A silicon-like (001) film, strained to fit its substrate, can relax by letting in a partial dislocation, which trails a stacking fault up to the surface. A second partial erases that fault and makes the defect complete, leaving only a narrow fault below the film. The curves come from an elastic model of one straight defect. Black dots mark where it breaks even in energy, not when a growing film actually relaxes.

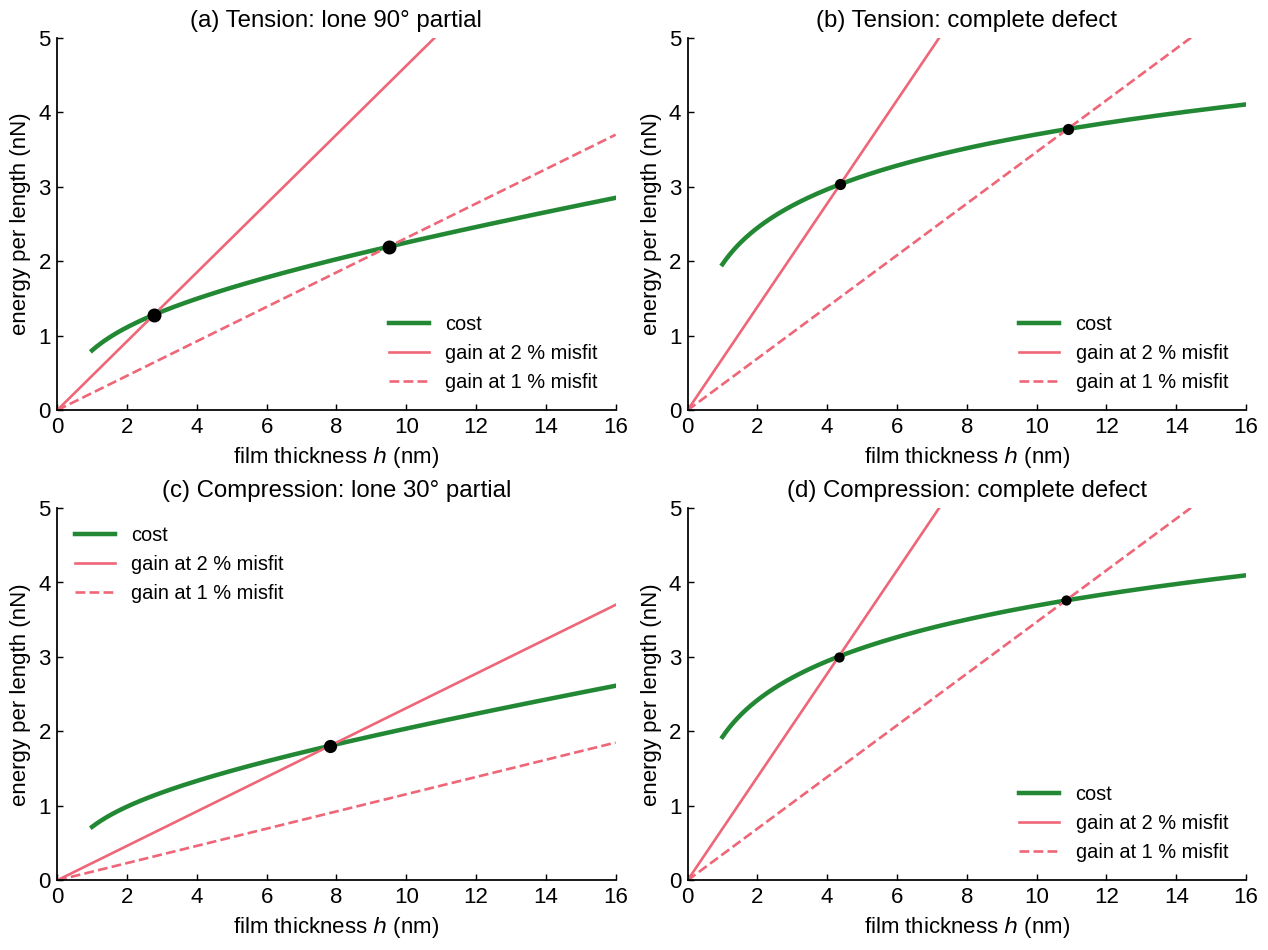

**1. In (a), what does halving the misfit do to the break-even thickness?**

Compare the two dots: the thickness more than triples. The gain is proportional to misfit times thickness, so a constant cost would give exactly a doubling. But the green curve climbs, and the shallower line has to chase it.

**2. Why is the stretch smaller in (b)?**

The lone partial's fault spans the film, so its cost contains a term proportional to thickness. The complete defect's cost grows almost only logarithmically, and its curve flattens more.

**3. In (c), will the dashed line ever catch the cost?**

Compare slopes. The line reaches about 1.85 nN at 16 nm, or 0.116 nN per nm. With a fault energy of 0.060 J/m² on a plane inclined to the surface, the fault costs $0.060\sqrt{3/2}=0.073$ nN per nm. The gain is steeper, and the remaining cost is logarithmic, so they do meet, beyond the plotted range. The gain's slope is proportional to misfit, so below about $1\,\%\times0.073/0.116\approx0.6\,\%$ they never would.

**4. A 16 nm film is put under slowly increasing tension. Which defect pays first?**

Since gain is proportional to misfit, the threshold is

$$m_c=1\,\%\times\frac{\text{cost}}{\text{gain at }1\,\%}.$$

At the right edge of (a), this gives $1\,\%\times2.85/3.7=0.77\,\%$. In (b), the dashed line leaves the top at 14.4 nm; extended to 16 nm it reaches 5.56 nN, giving $1\,\%\times4.1/5.56=0.74\,\%$. The complete defect narrowly wins, reversing the order of the dots at 1 % and 2 %: in a thick film, the long fault costs the lone partial its lead.